# Choosing a sample to test a Coulomb staircase

A metal island passes current between two leads by sequential tunnelling, and the current rises in steps with bias. Two explanations compete for the spacing of the $dI/dV$ peaks:

- **S:** it is $e/C$ of the slower (more resistive) junction.
- **L:** it is $e/C$ of the junction with the larger capacitance.

Four model samples are available, without gate or offset charge, near zero temperature.

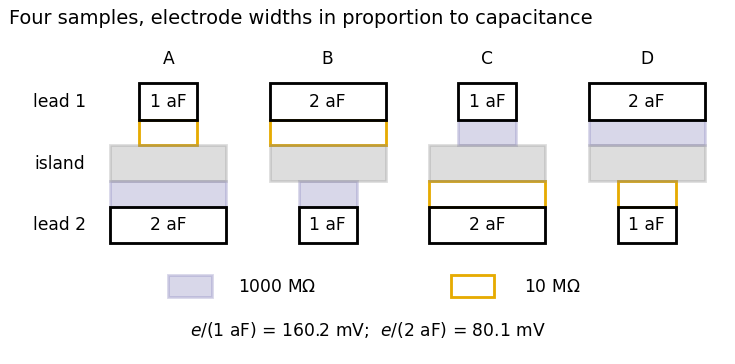

**Exercise**

1. Which samples can decide between S and L? How many of these are electrically distinct, apart from exchanging the leads?
2. Could the onset of current replace the peak spacing as the test?
3. Sweeping up from zero bias, how far must you go to record one full spacing if S is right?

**Solution**

**1.** Look for samples where the shaded gap touches the narrower lead: B and C. There S and L name different junctions. In A and D they name the same one, so either explanation survives. Turning B upside down gives C, so there is one distinct deciding device; A or D serves as a control.

**2.** No. From a neutral island, a junction opens at $V=e/2C$, where $C$ belongs to the *other* junction, which fixes the share of bias across the one that opens. Current starts at the lower of the two thresholds. Every sample has the same pair of capacitances, so every onset lies at $e/(2\times2\ \mathrm{aF})\approx40$ mV, whatever the resistances.

**3.** Under S, the fast junction keeps the island in equilibrium with its lead, while the slow one acts as a gate capacitor. Charges are added at

$$V=\frac{(n+\tfrac12)e}{C_{\rm slow}},\qquad n=0,1,2,\ldots$$

For B or C, the second peak is at $1.5\times160.2\approx240$ mV. Sweep to about 300 mV to pass it clearly.

Compare the spacing with that of A: S predicts a ratio of two, L a ratio of one. Solving the rate equations for B gives two, in favour of S.